# Why do dense and isolated lines lose a factor $\sqrt2$ in common depth of focus?

**Question.** I print dense and isolated 180 nm lines in the same KrF exposure. In my model both focus-exposure windows have the same log-dose half-width $\eta$ and the same centre. Their Bossung curves bend in opposite directions, so the window boundaries have quadratic coefficients $k_1$ for the dense lines and $-k_2$ for the isolated lines, with $k_1,k_2>0$.

I expected the common depth of focus to be the smaller of the two individual values. For $k_1=k_2$ I get that value divided by $\sqrt2$ instead. Where does the factor come from, how much dose latitude is left at a chosen depth of focus, and can the loss be recovered?

---

**Answer.** For a rectangular window of depth of focus $D$, the common log-dose latitude is

$$
\Lambda_{\rm c}(D)=2\eta-(k_1+k_2)\left(\frac D2\right)^2 .
$$

One feature takes its loss from the low-dose side of the rectangle and the other from the high-dose side, so the two losses add. With equal curvature magnitudes the loss doubles, and the depth of focus at a fixed latitude falls by $\sqrt2$. The loss depends on the common centre: a suitable relative shift of the two windows removes it. Here is the derivation.

## Premises and conventions

Let $f$ be the defocus, measured from a best focus shared by both features. Let $E$ be the exposure dose and $E_0$ the dose at which both features have the target width $w_0$ at best focus. The dose coordinate is

$$
x=\ln\frac{E}{E_0}.
$$

The lines are resist lines in a positive resist, so a higher dose makes them narrower. I take the linewidths to be linear in log-dose and quadratic in defocus:

$$
w_1(x,f)=w_0-sx+\beta_1f^2,\qquad
w_2(x,f)=w_0-sx-\beta_2f^2,
$$

with $s,\beta_1,\beta_2>0$. Here $w_1$ is the width of the dense line, which widens with defocus in this model, and $w_2$ is the width of the isolated line, which narrows. The dose slope $s$ is the same for both.

A width is accepted if it differs from the target by at most a fraction $\delta$:

$$
|w_i-w_0|\le\delta w_0 .
$$

A process-window rectangle consists of all points with $f_-\le f\le f_+$ and $x_-\le x\le x_+$, and every point in it must be accepted. Its depth of focus and latitude are

$$
D=f_+-f_-,\qquad \Lambda=x_+-x_- .
$$

The latitude is thus a full width in log-dose, and the ratio of the highest to the lowest dose is $e^{\Lambda}$.

## Step 1: from linewidths to window boundaries

Insert the dense linewidth into the tolerance condition:

$$
|-sx+\beta_1f^2|\le\delta w_0 .
$$

Division by $s$ gives the first window below. The same operation on the isolated linewidth gives the second:

$$
|x-k_1f^2|\le\eta,\qquad |x+k_2f^2|\le\eta,
$$

where

$$
\eta=\frac{\delta w_0}{s},\qquad k_1=\frac{\beta_1}{s},\qquad k_2=\frac{\beta_2}{s}.
$$

Each window is a band of constant height $2\eta$ in log-dose. The middle of the dense band follows $x=k_1f^2$, and the middle of the isolated band follows $x=-k_2f^2$. Both pass through $x=0$ at $f=0$, which is the meaning of "common centre". Note the convention: $k_1$ and $-k_2$ are the coefficients of $f^2$, so the second derivatives of the boundaries are $2k_1$ and $-2k_2$.

## Step 2: the best rectangle for one feature

Take the dense window and some focus interval $[f_-,f_+]$ of length $D$. Let $M$ be the largest and $m$ the smallest value of $f^2$ on that interval. Every dose in the rectangle must satisfy

$$
-\eta+k_1f^2\le x\le \eta+k_1f^2
$$

at every focus in the interval. The lower boundary is most restrictive where $f^2=M$, the upper one where $f^2=m$. Hence

$$
x_-\ge -\eta+k_1M,\qquad x_+\le \eta+k_1m,
$$

and the largest latitude for this interval is

$$
\Lambda=2\eta-k_1(M-m).
$$

Now choose the position of the interval so that $M-m$ is smallest. There are two cases.

- **The interval contains $f=0$.** Then $m=0$. At least one end is a distance $D/2$ or more from zero, so $M\ge D^2/4$. Equality holds when the interval is centred.
- **The interval does not contain $f=0$.** Its ends have distances $a$ and $a+D$ from zero, with $a>0$. Then $M-m=(a+D)^2-a^2=D^2+2aD$, which exceeds $D^2/4$.

The centred interval is therefore the best one, and

$$
\Lambda_1(D)=2\eta-k_1\left(\frac D2\right)^2 .
$$

The isolated window has the same form after the reflection $x\to-x$ and the replacement $k_1\to k_2$. A reflection preserves lengths in $x$, so

$$
\Lambda_2(D)=2\eta-k_2\left(\frac D2\right)^2 .
$$

The sign of the curvature has no effect on the latitude of a single feature. It does determine which side of the rectangle moves. For the dense line, the centred rectangle runs from $-\eta+k_1D^2/4$ to $\eta$, so the low-dose side moves inward. For the isolated line it runs from $-\eta$ to $\eta-k_2D^2/4$, so the high-dose side moves inward.

## Step 3: the overlap of the two windows

A dose and focus setting that serves both features must satisfy four inequalities:

$$
x\le \eta+k_1f^2,\quad x\le \eta-k_2f^2,\quad
x\ge -\eta+k_1f^2,\quad x\ge -\eta-k_2f^2 .
$$

Since $k_1f^2\ge0\ge-k_2f^2$, the second inequality implies the first, and the third implies the fourth. What remains is

$$
-\eta+k_1f^2\le x\le \eta-k_2f^2 .
$$

The dense line sets the lower boundary, where it becomes too wide. The isolated line sets the upper boundary, where it becomes too narrow. The two boundaries approach each other with defocus and meet at

$$
f^2=\frac{2\eta}{k_1+k_2}.
$$

## Step 4: the common rectangle

Use a focus interval of length $D$ again, with $M$ the largest $f^2$ on it. The lower boundary of the overlap rises with $f^2$ and the upper one falls. Both are therefore most restrictive at $f^2=M$:

$$
x_-\ge -\eta+k_1M,\qquad x_+\le \eta-k_2M .
$$

The largest latitude for the interval is $2\eta-(k_1+k_2)M$. Any interval of length $D$ has an end at least $D/2$ from zero, so $M\ge D^2/4$, with equality for the centred interval. This gives the result:

$$
\boxed{\Lambda_{\rm c}(D)=2\eta-(k_1+k_2)\left(\frac D2\right)^2}
$$

The rectangle exists as long as the right-hand side is not negative. Its dose limits are

$$
x_-=-\eta+k_1\frac{D^2}{4},\qquad x_+=\eta-k_2\frac{D^2}{4},
$$

and its middle lies at

$$
x_{\rm mid}=\frac{x_-+x_+}{2}=\frac{(k_1-k_2)D^2}{8}.
$$

For unequal curvatures the best centre dose thus differs from $E_0$, although both windows are centred on $E_0$ at best focus.

Comparison with Step 2 shows how the losses combine:

$$
2\eta-\Lambda_{\rm c}=(2\eta-\Lambda_1)+(2\eta-\Lambda_2).
$$

At a given depth of focus, the common latitude loss is the sum of the individual losses.

## Step 5: depth of focus and the factor $\sqrt2$

Prescribe a latitude $\Lambda$ with $0\le\Lambda<2\eta$ and solve the three latitude formulas for $D$:

$$
D_1=2\sqrt{\frac{2\eta-\Lambda}{k_1}},\qquad
D_2=2\sqrt{\frac{2\eta-\Lambda}{k_2}},\qquad
D_{\rm c}=2\sqrt{\frac{2\eta-\Lambda}{k_1+k_2}} .
$$

Since $k_1$, $k_2$ and $k_1+k_2$ are proportional to the reciprocal squares of these lengths, with the same factor $4(2\eta-\Lambda)$,

$$
\frac1{D_{\rm c}^2}=\frac1{D_1^2}+\frac1{D_2^2}.
$$

For $k_1=k_2$ the individual values coincide, $D_1=D_2$, and

$$
D_{\rm c}=\frac{D_1}{\sqrt2}.
$$

The factor is the same for every prescribed latitude in the stated range. The maximum depth of focus is the case $\Lambda=0$, in which the rectangle shrinks to a single dose:

$$
D_{\rm c,max}=2\sqrt{\frac{2\eta}{k_1+k_2}} .
$$

## Step 6: when your expectation would be right

Suppose both curvatures were positive, with bands $|x-k_1f^2|\le\eta$ and $|x-k_2f^2|\le\eta$. On a centred interval the upper boundaries are most restrictive at $f=0$, where both equal $\eta$. The lower boundaries are most restrictive at the ends, where the larger coefficient decides. The latitude is then

$$
2\eta-\max(k_1,k_2)\left(\frac D2\right)^2 ,
$$

which is the latitude of the more strongly curved feature alone. In that case the common depth of focus is the smaller individual value, as you expected. Both features take their loss from the same side of the rectangle, and the larger loss covers the smaller one. With opposite curvatures they take it from different sides.

## Step 7: recovering the loss by shifting the centres

Now drop the premise of a common centre. Let a mask adjustment make the dense line narrower by $sa$ and the isolated line wider by $sa$ at every dose and focus, with $a\ge0$. The widths become

$$
w_1=w_0-s(x+a)+\beta_1f^2,\qquad
w_2=w_0-s(x-a)-\beta_2f^2 .
$$

The dense window moves to $x=-a$ at best focus and the isolated window to $x=+a$. Write $H=D/2$ for the half-depth of a centred interval. The most restrictive upper limits of the two windows are $\eta-a$ and $\eta+a-k_2H^2$. The most restrictive lower limits are $-\eta-a+k_1H^2$ and $-\eta+a$. The common latitude is therefore

$$
\Lambda_a=2\eta-\max(a,\;k_2H^2-a)-\max(a,\;k_1H^2-a).
$$

At $a=0$ this is the boxed result. Let $k_<$ and $k_>$ be the smaller and the larger of $k_1,k_2$, and choose $a$ in the range

$$
k_<H^2\le 2a\le k_>H^2 .
$$

Then the maximum containing $k_<$ equals $a$ and the maximum containing $k_>$ equals $k_>H^2-a$. The shift cancels in their sum:

$$
\Lambda_a=2\eta-k_>H^2 .
$$

This is the latitude of the more strongly curved feature alone. No shift can do better, because a common rectangle must also fit into that feature's own window, and moving a window does not change the largest rectangle it holds. For $k_1=k_2=k$, the choice $2a=kH^2$ removes the factor $\sqrt2$ completely.

## Numerical illustration: dense and isolated lines in a KrF exposure

The target width is 180 nm, the tolerance is ±10%, and the required log-dose latitude is $\Lambda=$ 0.08, a dose ratio of 1.083 between the upper and lower limits.

The remaining inputs are assumed model parameters: a slope $s$ of 180 nm per unit of log-dose for both features, and, at a reference defocus of 500 nm, a widening of the dense line by 15 nm and a narrowing of the isolated line by 24 nm.

These inputs give $\eta=$ 0.100, $k_1=$ 3.33 × 10⁻⁷ nm⁻² and $k_2=$ 5.33 × 10⁻⁷ nm⁻². The depths of focus at the required latitude are:

| Window | Depth of focus |
|---|---|
| Dense line alone | 1200 nm |
| Isolated line alone | 949 nm |
| Both, common centre | 744 nm |

The common value is smaller than either individual one. If the isolated line had the curvature magnitude of the dense line, the common value would be 849 nm, which is the dense-line value divided by $\sqrt2$.

Depth of focus is plotted against the required log-dose latitude $\Lambda$ for each line alone and for both with a common centre, with $\eta=$ 0.100, $k_1=$ 3.33 × 10⁻⁷ nm⁻² and $k_2=$ 5.33 × 10⁻⁷ nm⁻² held fixed. All three curves fall as more latitude is demanded, and the common one lies below both individual ones throughout. The vertical line marks the latitude used in the table, $\Lambda=$ 0.08.

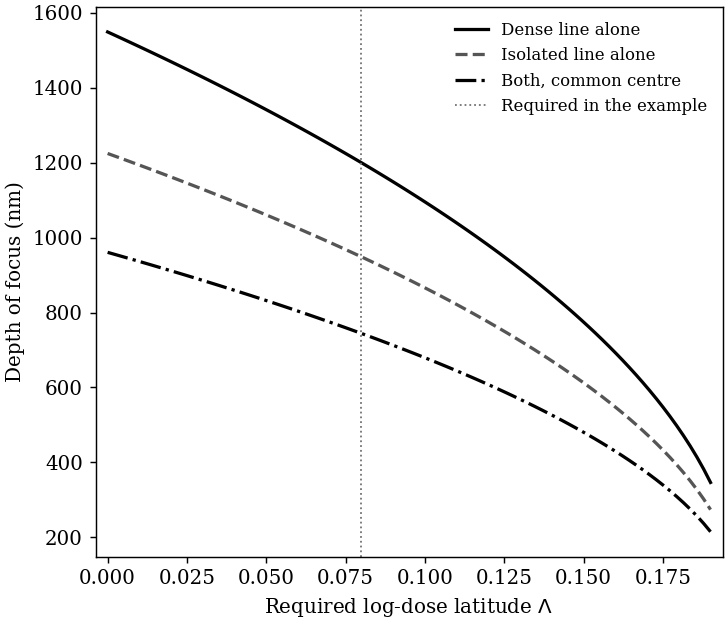

The common rectangle extends from $E/E_0=$ 0.948 to 1.026. The model linewidths on its border provide a direct check. They are linear in $x$ and in $f^2$, so their extremes over the rectangle are among these entries:

| Line and focus | Width at lowest dose | Width at highest dose |
|---|---|---|
| Either line, $f=0$ | 189.7 nm | 175.3 nm |
| Dense, $f=\pm D_{\rm c}/2$ | 198.0 nm | 183.6 nm |
| Isolated, $f=\pm D_{\rm c}/2$ | 176.4 nm | 162.0 nm |

The accepted range is 162.0 nm to 198.0 nm. The dense line reaches its upper limit at the lowest dose, and the isolated line reaches its lower limit at the highest dose, both at the ends of the focus range.

With the shift of Step 7, the common depth of focus rises to the isolated-line value of 949 nm at the same latitude. The smallest shift that achieves this makes the dense line 6.75 nm narrower and the isolated line 6.75 nm wider at $E_0$ and best focus.